\section*{Fowler--Guggenheim isotherm: scaling, limits and crossovers for hydrogen on a palladium contact}

\subsection*{Model and isotherm}

The model surface is the (111) face of a palladium contact film. Hydrogen atoms sit in one kind of threefold hollow, at most one per site. These sites form a triangular lattice, so each has $z=6$ nearest neighbours. Each pair of occupied neighbouring sites adds an energy $w$, independent of temperature, with $w<0$ for attraction. The gas is ideal, and each molecule dissociates reversibly into $n=2$ atoms. Setting $n=1$ describes a gas that adsorbs intact.

Random mixing places the atoms without correlation. At coverage $\theta$ a large surface of $M$ sites then has $zM\theta^2/2$ occupied pairs. With $f_a(T)$ the free energy of an isolated adsorbed atom, Stirling's formula gives
\begin{equation}
\frac{F}{M}=f_a\theta+\frac{zw}{2}\theta^2+kT\left[\theta\ln\theta+(1-\theta)\ln(1-\theta)\right].
\end{equation}
Its derivative with respect to $\theta$ is the chemical potential per atom,
\begin{equation}
\mu=f_a+zw\theta+kT\ln\frac{\theta}{1-\theta}.
\end{equation}
The gas has $\mu_g=\mu^\circ(T)+kT\ln(P/P^\circ)$ per molecule, and equilibrium requires $n\mu=\mu_g$. Define $b=(1/P^\circ)\exp[(\mu^\circ-nf_a)/kT]$. Then
\begin{equation}
(bP)^{1/n}=\frac{\theta}{1-\theta}\,\exp\!\left(\frac{zw\theta}{kT}\right).
\end{equation}

\subsection*{Dimensional analysis}

Here $b$ is an inverse pressure, while $w$ and $kT$ are energies. The isotherm contains them in two groups:
\begin{equation}
y=(bP)^{1/n},\qquad g=\frac{zw}{kT},\qquad
\ln y=\ln\frac{\theta}{1-\theta}+g\theta .
\end{equation}
Changing $b$ at fixed $g$ shifts the curve along the $\ln P$ axis. Changing $z$ and $w$ at fixed $zw$ leaves it unchanged.

With $m=2\theta-1$ and $u=\ln y-g/2$,
\begin{equation}
u=2\,\mathrm{artanh}\,m+\frac{g}{2}m .
\end{equation}
This is odd in $m$. Exchanging filled and empty sites therefore replaces $y$ by $e^{g}/y$, and each low-coverage result yields a high-coverage one.

\subsection*{Low and high pressure}

Expanding the isotherm gives $y=\theta+(1+g)\theta^2+\dots$, which inverts to
\begin{equation}
\theta=y-(1+g)y^2+\dots,\qquad
1-\theta=\frac{e^g}{y}-(1+g)\frac{e^{2g}}{y^2}+\dots
\end{equation}
For hydrogen, $\theta$ starts as $P^{1/2}$ and $1-\theta$ ends as $P^{-1/2}$. The first two low-pressure terms are equal in size at $y=1/|1+g|$, which marks the end of the linear regime in $y$. At $g=-1$ attraction cancels site exclusion to second order, and $\theta=y-y^3/2+\dots$

\subsection*{Weak interaction and strong repulsion}

For $|g|\ll1$, start from the Langmuir coverage $\theta_L=y/(1+y)$. Since $d\theta/d\ln[\theta/(1-\theta)]=\theta(1-\theta)$,
\begin{equation}
\theta=\theta_L-g\,\theta_L^2(1-\theta_L)+O(g^2).
\end{equation}
The first-order shift is largest at $\theta_L=2/3$, where its size is $4|g|/27$.

For $g\to+\infty$ at fixed $y$, the coverage tends to zero. Keeping $\ln(1-\theta)\approx-\theta$ turns the isotherm into $\ln\theta+(1+g)\theta=\ln y$, so
\begin{equation}
\theta\approx\frac{W[(1+g)y]}{1+g},
\end{equation}
where $W$ is the Lambert function, defined by $We^W=x$. Dropping the 1 beside $g$ gives the leading form $W(gy)/g$. In that form $g\theta=1$ at $y=e/g$. This is the crossover from linear growth to growth governed by repulsion, which becomes logarithmic when $1\ll\ln(gy)\ll g$.

\subsection*{Attraction and the two-phase step}

The slope of the isotherm is
\begin{equation}
\frac{d\ln y}{d\theta}=\frac{1}{\theta(1-\theta)}+g .
\end{equation}
Its minimum, $4+g$, lies at $\theta=1/2$. It is negative for $g<-4$, where a uniform layer near half coverage is unstable. Hence
\begin{equation}
kT_c=\frac{z|w|}{4}\qquad(w<0).
\end{equation}
Two coexisting phases have equal chemical potentials and equal grand potentials per site, with the energy of their boundary lines neglected for a large surface. The second condition makes the integral of $\ln y-\ln y_s$ between their coverages zero. Oddness in $m$ satisfies it at $u=0$:
\begin{equation}
bP_s=\exp\!\left(\frac{nzw}{2kT}\right),\qquad
m=\tanh\!\left(\frac{T_c}{T}m\right).
\end{equation}
The exponent is $zw/kT$ for hydrogen and $zw/2kT$ for a gas that adsorbs intact.

At the step, the ratio of the second low-pressure term to the first is $(|g|-1)e^{-|g|/2}$. It equals 0.406 at $|g|=4$ and falls as $|g|$ grows. Below $T_c$ the step therefore comes before the end of the linear regime defined above.

Just below $T_c$, with $s=1-T/T_c$, expansion of the hyperbolic tangent condition gives
\begin{equation}
m^2=3s-\frac{12}{5}s^2+\dots
\end{equation}
For $T\ll T_c$, inserting $y=e^{g/2}$ into the low-pressure series gives the dilute phase:
\begin{equation}
\theta_-=e^{-2T_c/T}+\left(\frac{4T_c}{T}-1\right)e^{-4T_c/T}+\dots
\end{equation}
The dense phase has coverage $1-\theta_-$.

Just above $T_c$, let $a=1-T_c/T$. Near half coverage,
\begin{equation}
u=2am+\frac{2}{3}m^3+\dots
\end{equation}
The two terms are equal at $|m|=\sqrt{3a}$, or $|u|=4\sqrt3\,a^{3/2}$. Inside this crossover the response is linear; outside it, while $|m|\ll1$, it is $m\approx(3u/2)^{1/3}$.

\subsection*{Heat of adsorption}

The isosteric heat per gas molecule is $q_{st}=kT^2(\partial\ln P/\partial T)_\theta$. With $q_0=-kT^2\,d\ln b/dT$,
\begin{equation}
q_{st}=q_0-nzw\theta .
\end{equation}
Attraction raises the heat with coverage and repulsion lowers it. For $q_0>0$ and $w>0$, the interaction term equals $q_0$ at $\theta=q_0/(nzw)$, provided this coverage does not exceed 1.

\subsection*{Numbers for the model contact}

Take an assumed pair energy $w=-20$ meV. The critical temperature is 348 K, and the second-order cancellation at $g=-1$ falls at 1390 K. At 300 K, $g=-4.64$. With an assumed $b$ of 0.01 Pa$^{-1}$ at that temperature, the step lies at 0.964 Pa and joins coverages 0.196 and 0.804.

The two expansions compare with the numerical solution for the dilute phase as follows.

\begin{center}
\begin{tabular}{lccc}
$T$ (K) & $\theta_-$, numerical & near $T_c$ & low $T$\\
\hline
150 & 0.0105 & 0.0178 & 0.0104\\
300 & 0.196 & 0.196 & 0.133
\end{tabular}
\end{center}

The low-temperature form is closer at the lower temperature and the near-critical form at the higher one, so the preferred expansion changes between them.

The change of preferred expansion is traced here by plotting $\theta_-$ against temperature below $T_c$, from the numerical solution and from both expansions, with $z=6$ and $w=-20$ meV held fixed. Towards low temperature the near-critical form lies above the numerical curve, while towards $T_c$ the low-temperature form falls below it.

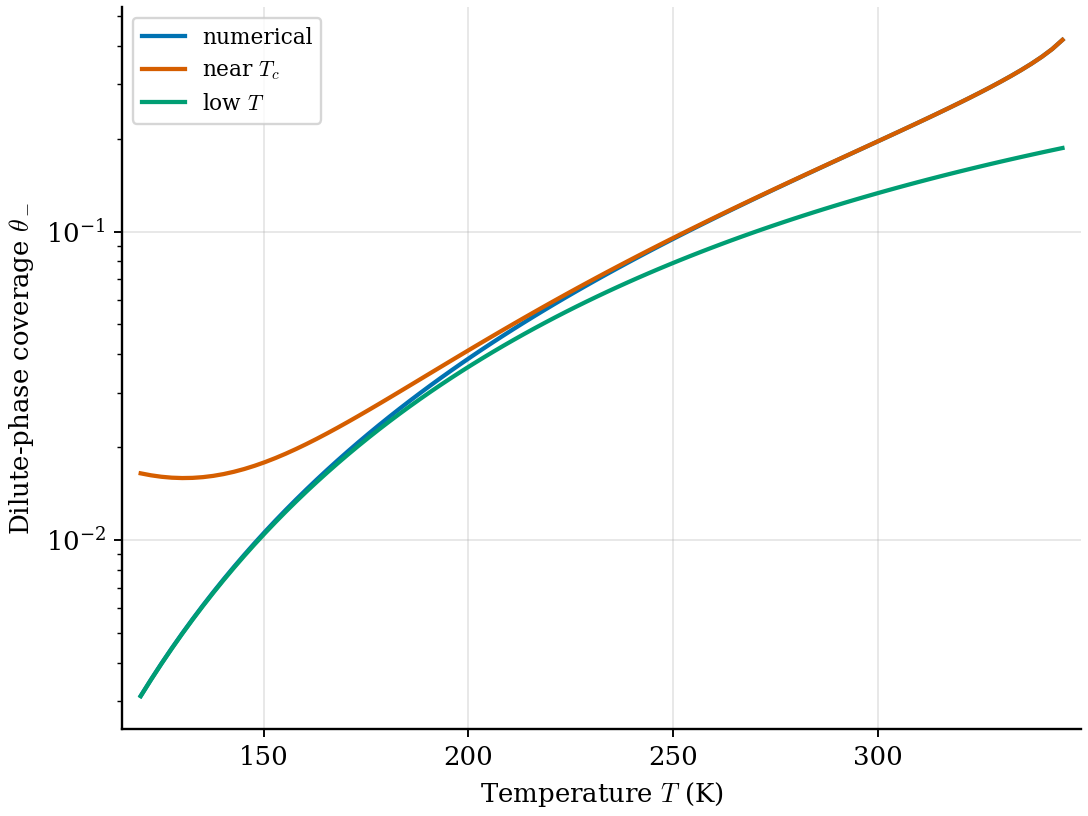

At 360 K, above $T_c$, the linear-to-cubic crossover lies at $|m|=0.314$. From the two retained terms, the upper crossover pressure is 8.6 percent above the half-coverage pressure.

For an assumed zero-coverage heat $q_0$ of 0.8 eV per molecule, $q_{st}$ rises to 1.04 eV as $\theta\to1$ along the uniform-layer isotherm.

Now reverse the interaction to an assumed repulsion of 20 meV at 300 K. At $bP=1$ the coverage is 0.244, while the corrected Lambert form gives 0.247 and the leading form 0.277. Raising $\theta$ from 1/10 to 9/10 requires
\begin{equation}
\Delta\ln P=n\left(2\ln9+\frac{4g}{5}\right).
\end{equation}
This is 7.04 decades of pressure, against 3.82 decades for $w=0$. The interaction and site-exclusion contributions are equal at $g=(5/2)\ln9=5.49$.